# Die-attach edge shear for a stiff wide-gap chip

**Conventions.** Layer 1 is the die and lies on top; layer 2 is the substrate. The joint occupies $-L/2\le x\le L/2$. The layers have thicknesses $h_1,h_2$, the attach between them has thickness $g$ and shear modulus $G$. The temperature change $\Delta T$ is uniform and positive on heating. Tension is positive. Forces $N_i$ along $x$ are taken per unit width along $y$.

**Premises.**

- All three parts are linear elastic, with constants independent of temperature. The assembly is free of stress at $\Delta T=0$.
- The layers stay flat (no bending), and the displacement $u_i(x)$ is uniform through the thickness of layer $i$.
- The attach carries shear and no axial force.
- Both layers have the same uniform strain $e$ along $y$. The top and bottom faces are free, and $\sigma_z=0$ in the layers.
- The end faces at $x=\pm L/2$ carry no force.

## Problem 1. One layer under plane strain

An isotropic layer has Young's modulus $Y$, Poisson ratio $\nu$ and linear expansion coefficient $\alpha$. Find $\sigma_x$ in terms of $u'=du/dx$, $e$ and $\Delta T$. Which combination of expansion coefficients measures the mismatch of two layers?

**Solution.** Hooke's law with $\sigma_z=0$ reads

$$u'=\frac{\sigma_x-\nu\sigma_y}{Y}+\alpha\Delta T,\qquad e=\frac{\sigma_y-\nu\sigma_x}{Y}+\alpha\Delta T .$$

The second equation gives $\sigma_y=\nu\sigma_x+Y(e-\alpha\Delta T)$. Insert this in the first and solve:

$$\sigma_x=E\left[u'+\nu e-(1+\nu)\alpha\Delta T\right],\qquad E=\frac{Y}{1-\nu^2}.$$

$E$ is the plane-strain modulus. With $N=h\sigma_x$,

$$u'=\frac{N}{Eh}+(1+\nu)\alpha\Delta T-\nu e .$$

The last two terms are the strain of a layer without axial force. Their difference between the layers is the mismatch strain

$$\delta=\left[(1+\nu_1)\alpha_1-(1+\nu_2)\alpha_2\right]\Delta T-(\nu_1-\nu_2)e .$$

Write $\delta=\Delta a\,\Delta T$. Two cases give $\Delta a$ without further work:

- For $e=0$, $\Delta a=(1+\nu_1)\alpha_1-(1+\nu_2)\alpha_2$.
- For $\nu_1=\nu_2=\nu$, $\Delta a=(1+\nu)(\alpha_1-\alpha_2)$, whatever the value of $e$.

Plane-strain moduli thus go together with expansion coefficients that carry the factor $1+\nu$.

## Problem 2. The equation for the attach shear

Let $\tau$ be the attach shear stress, positive when the die is displaced towards $+x$ relative to the substrate. Derive a differential equation for $\tau(x)$ and its end conditions.

**Solution.** The attach has shear strain $(u_1-u_2)/g$, so

$$\tau=\frac{G}{g}(u_1-u_2).$$

For positive $\tau$ the attach pulls the die towards $-x$ and the substrate towards $+x$. Balance on a slice of length $dx$ gives

$$N_1'=\tau,\qquad N_2'=-\tau .$$

The sum $N_1+N_2$ is therefore constant. It vanishes at the free ends, hence everywhere. Put $N_1=N$ and $N_2=-N$. Differentiate the attach law and use Problem 1 for both layers:

$$\tau'=\frac{G}{g}\left(CN+\delta\right),\qquad C=\frac1{E_1h_1}+\frac1{E_2h_2}.$$

$C$ is the summed axial compliance of the layers. One more derivative, with $N'=\tau$, gives

$$\tau''=q^2\tau,\qquad q^2=\frac{GC}{g}=\frac Gg\left(\frac1{E_1h_1}+\frac1{E_2h_2}\right).$$

At the ends $N=0$, so

$$\tau'(\pm L/2)=\frac{G\delta}{g}.$$

The expansion of the attach itself does not enter, because the attach carries no axial force.

## Problem 3. Edge shear and die force

Solve for $\tau(x)$ and $N(x)$. State the shear at the edge $x=L/2$.

**Solution.** The general solution is $\tau=A\sinh qx+B\cosh qx$. Equal slopes at both ends require $B\sinh(qL/2)=0$, so $B=0$. The slope condition at $L/2$ then fixes $A$:

$$\tau(x)=\frac{G\delta}{gq}\,\frac{\sinh qx}{\cosh(qL/2)} .$$

At the edge,

$$\boxed{\tau_e=\frac{G\,\Delta a\,\Delta T}{g\,q}\tanh\frac{qL}{2}}$$

The other edge has the opposite sign. The force follows from $CN=g\tau'/G-\delta$:

$$N(x)=-\frac{\delta}{C}\left[1-\frac{\cosh qx}{\cosh(qL/2)}\right].$$

It vanishes at both ends, as required. Integration of the shear over half the joint gives

$$\int_0^{L/2}\tau\,dx=N(L/2)-N(0)=\frac{\delta}{C}\left[1-\frac1{\cosh(qL/2)}\right],$$

which is the force that the attach transfers between the centre and the edge.

**Signs.** Let $\Delta a>0$, so that the free die expands more. On cooling, $\delta<0$: the die edge at $x=L/2$ moves inwards relative to the substrate, $\tau_e<0$, and the die is in tension, $N>0$.

## Problem 4. The edge shear from energy

Find a first integral of the equations of Problem 2. Use it to recover $|\tau_e|$ for a long joint, and interpret the result as an energy per joint area.

**Solution.** Define $M=N+\delta/C$. Then

$$M'=\tau,\qquad \frac gG\tau'=CM .$$

Multiply the second equation by $\tau=M'$ and integrate:

$$\frac{g\tau^2}{2G}-\frac{CM^2}{2}=\text{constant}.$$

At the centre $\tau=0$ and $M=M_0$. At the edge $N=0$ and $M=\delta/C$. Equating the two values of the constant gives

$$\frac{g\tau_e^2}{2G}=\frac{\delta^2}{2C}-\frac{CM_0^2}{2}.$$

Problem 3 supplies $M_0=\delta/[C\cosh(qL/2)]$. Since $1-1/\cosh^2=\tanh^2$,

$$\tau_e^2=\frac{G\delta^2}{gC}\tanh^2\frac{qL}{2},$$

in agreement with the boxed result, because $G/(gq)=\sqrt{G/(gC)}$.

For the interpretation, the left side $g\tau_e^2/(2G)$ is the attach's elastic energy per joint area at the edge. The elastic energy density of a layer follows from Problem 1:

$$\frac{\sigma_x(u'-\alpha\Delta T)+\sigma_y(e-\alpha\Delta T)}2=\frac{\sigma_x^2}{2E}+\frac{Y(e-\alpha\Delta T)^2}{2}.$$

The second term does not depend on $N$. The part that does, summed over both layers, is $CN^2/2$ per area. For $qL\to\infty$, $M_0\to0$ and $N(0)\to-\delta/C$, so this part tends to $\delta^2/(2C)$ at the centre. The attach energy per area at the edge tends to the same value. A thicker attach stores this fixed energy in more volume, at a lower stress.

## Problem 5. Limits, bounds and the stiff die

Set $z=qL/2$ and take $\delta\neq0$. Find $\tau_e$ for $z\to0$ and $z\to\infty$. Then decide how $|\tau_e|$ responds to joint length, attach thickness and die stiffness, with the other parameters and $\delta$ held fixed.

**Solution.** Two equivalent forms are useful:

$$\tau_e=\frac{G\delta L}{2g}\,\frac{\tanh z}{z},\qquad \tau_e=\frac{\delta}{C}\,q\tanh\frac{qL}{2}.$$

*Short joint.* As $z\to0$, $\tanh z/z\to1$ and $\tau_e\to G\delta L/(2g)$. The layer stiffnesses drop out.

*Long joint.* As $z\to\infty$, $\tanh z\to1$ and $\tau_e\to\delta\sqrt{G/(gC)}$. The length drops out.

*Bounds.* For $z>0$, $\tanh z<1$ and $\tanh z<z$. Both limiting forms are thus upper bounds:

$$|\tau_e|<\frac{G|\delta|L}{2g},\qquad |\tau_e|<|\delta|\sqrt{\frac{G}{gC}} .$$

*Length.* $q$ does not depend on $L$, and $\tanh$ rises, so $|\tau_e|$ rises with $L$.

*Attach thickness.* $C$ does not depend on $g$, while $q$ falls as $g$ rises. The second form shows that $|\tau_e|$ falls.

*Die stiffness.* A larger $E_1h_1$ lowers $C$, hence $q$ and $z$. The derivative

$$\frac{d}{dz}\frac{\tanh z}{z}=\frac{z-\sinh z\cosh z}{z^2\cosh^2z}$$

is negative, since $\sinh z>z$ and $\cosh z>1$ for $z>0$. The first form then shows that $|\tau_e|$ rises. A stiffer die accommodates less of the mismatch by its own strain.

*Rigid die.* For $E_1h_1\to\infty$ the boxed formula holds with $q_r^2=G/(gE_2h_2)$, and it bounds the edge shear of every die of finite stiffness from above. If both joints are long, the ratio of the rigid-die value to the actual value tends to

$$\sqrt{CE_2h_2}=\sqrt{1+\frac{E_2h_2}{E_1h_1}} .$$

## Problem 6. Shear modulus of the silver attach

Silver grains are cubic, with stiffnesses $C_{11},C_{12},C_{44}$. For randomly oriented grains, find the mean shear modulus under uniform strain (Voigt) and under uniform stress (Reuss). Evaluate their midpoint (Hill), then reduce it for pores.

**Solution.** Let $\mathbf m\perp\mathbf n$ be unit vectors along the shear direction and the plane normal, with components along the cube axes. The cubic stiffness tensor gives the shear stress per unit shear strain

$$C_{44}+(C_{11}-C_{12}-2C_{44})\,S,\qquad S=\sum_i m_i^2n_i^2 .$$

For the orientation average, write $n_3=\cos\theta$ and $m_3=-\sin\theta\cos\psi$, with $\psi$ uniform. The three axes contribute equally:

$$\langle S\rangle=3\cdot\tfrac12\langle\cos^2\theta\sin^2\theta\rangle=\tfrac32\left(\tfrac13-\tfrac15\right)=\tfrac15 .$$

Hence

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}5 .$$

Under uniform stress the shear strain per unit shear stress is $s_{44}+4(s_{11}-s_{12}-s_{44}/2)S$, where $s_{ij}$ are the compliances. Inversion of the cubic stiffness matrix gives $s_{11}-s_{12}=1/(C_{11}-C_{12})$ and $s_{44}=1/C_{44}$. The average is

$$\frac1{G_R}=\frac{4}{5(C_{11}-C_{12})}+\frac{3}{5C_{44}} .$$

The compiled room-temperature values for silver (Blaschke) are $C_{11}$ = 123.99 GPa, $C_{12}$ = 93.67 GPa and $C_{44}$ = 46.12 GPa. They give

- $G_V$ = 33.7 GPa,
- $G_R$ = 25.4 GPa,
- midpoint $G_H$ = 29.6 GPa.

The sintered attach is modelled as this silver with its shear modulus multiplied by an assumed pore factor of 0.5. The model attach has $G$ = 14.8 GPa.

## Problem 7. Gallium oxide on aluminium nitride

A $\beta$-Ga$_2$O$_3$ die is joined to an aluminium nitride substrate by sintered silver. Given are:

- die thickness 0.2 mm and substrate thickness 0.6 mm,
- attach thickness 30 µm and joint length 5 mm,
- temperature change −200 K from the stress-free state.

Find the edge shear and the die stress at the centre. Compare with a rigid die and with shorter joints.

**Solution.** *Model data.* The die is treated as isotropic, with the compiled room-temperature bulk modulus $B$ = 184 GPa (for $B'=4$; Lion 2021). Both layers have an assumed Poisson ratio of 0.25, so $e$ drops out of the mismatch. The substrate is a model ceramic in place of aluminium nitride, with an assumed Young's modulus of 320 GPa. The assumed expansion coefficients are 6 × 10⁻⁶ K$^{-1}$ for the die and 4.5 × 10⁻⁶ K$^{-1}$ for the substrate. The stresses below are those of this model.

*Moduli.* Isotropic elasticity gives $Y_1=3B(1-2\nu)$, so

$$E_1=\frac{3B(1-2\nu)}{1-\nu^2},\qquad E_2=\frac{Y_2}{1-\nu^2}.$$

The values are $E_1$ = 294 GPa and $E_2$ = 341 GPa.

*Mismatch.* $\Delta a=(1+\nu)(\alpha_1-\alpha_2)$ = 1.88 × 10⁻⁶ K$^{-1}$, and $\delta=\Delta a\,\Delta T$ = −3.75 × 10⁻⁴.

*Transfer length.* With $G$ from Problem 6, $1/q$ = 0.305 mm and $qL/2$ = 8.21. The difference $1-\tanh(qL/2)$ is 1.5 × 10⁻⁷, so the joint is long in the sense of Problem 5.

*Edge shear.* The boxed formula gives

$\tau_e$ = −56.3 MPa at $x=L/2$.

The sign says that the die edge is displaced inwards relative to the substrate.

*Die stress.* At the centre, $\sigma_x=N(0)/h_1$ = 85.7 MPa, a tension.

*Rigid die.* With $q_r$ in place of $q$, the magnitude of the edge shear is 119 MPa, which is 2.11 times the value for the elastic die.

*Shorter joints.* With all else unchanged:

| $L$ (mm) | $qL/2$ | $\lvert\tau_e\rvert$ (MPa) | short-joint bound (MPa) |
|---|---|---|---|
| 0.2 | 0.328 | 17.8 | 18.5 |
| 1 | 1.64 | 52.2 | 92.4 |
| 5 | 8.21 | 56.3 | 462 |

The bound grows in proportion to $L$, whereas the edge shear approaches $|\delta|\sqrt{G/(gC)}$.

At what joint length does the edge shear stop growing with $L$? The plot shows $|\tau_e|$ and its two upper bounds against $L$, for the layers of this problem with the attach thickness held at 30 µm and the temperature change at −200 K. The edge shear follows the short-joint bound at small $L$, bends away from it around the crossing of the bounds at $L=2/q$ = 0.609 mm, and then levels off at the long-joint bound.

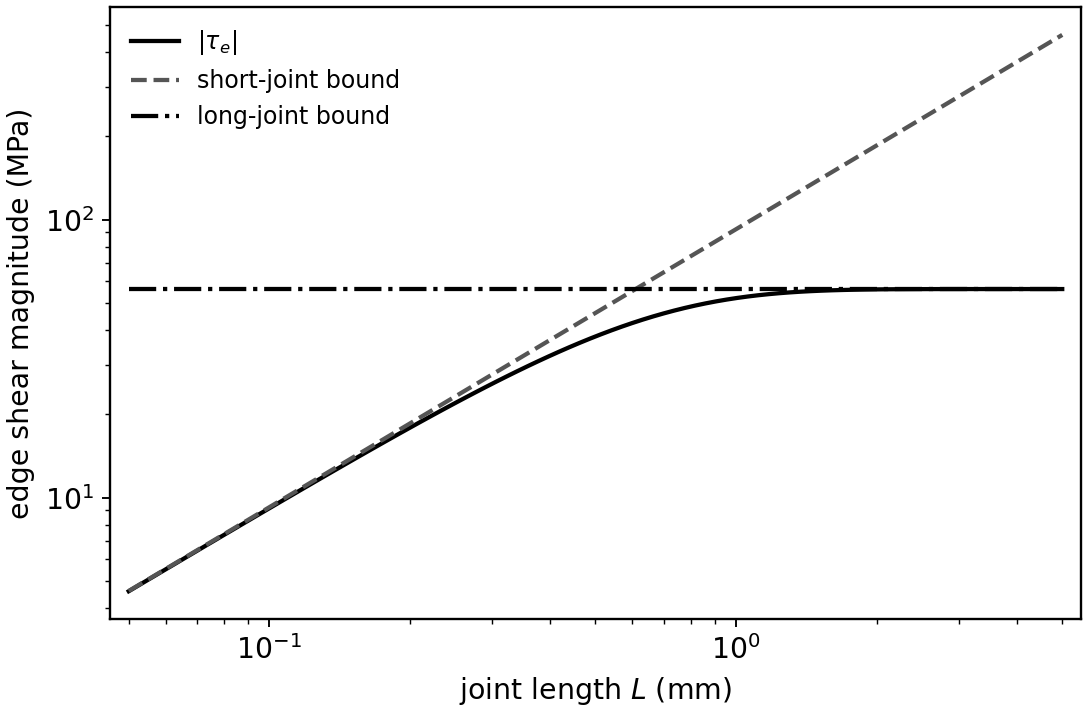

## Problem 8. Attach thickness for a shear target

For the assembly of Problem 7, choose an attach thickness that keeps $|\tau_e|$ below a given target $\tau_t$ = 40 MPa for every joint length. The pore factor, and so $G$, stays unchanged.

**Solution.** The long-joint bound of Problem 5 does not contain $L$. Set it equal to the target:

$$|\delta|\sqrt{\frac{G}{gC}}=\tau_t\quad\Longrightarrow\quad g_t=\frac{G\delta^2}{C\tau_t^2} .$$

This gives $g_t$ = 59.4 µm. At this thickness

$$q_t=\sqrt{\frac{GC}{g_t}}=\frac{C\tau_t}{|\delta|},\qquad \frac{|\tau_e|}{\tau_t}=\tanh\frac{q_tL}{2}<1,$$

so the target is met for every finite $L$. For the joint of Problem 7 the ratio falls short of one by 1.7 × 10⁻⁵. Since $g_t\propto\tau_t^{-2}$, halving the target requires four times the attach thickness.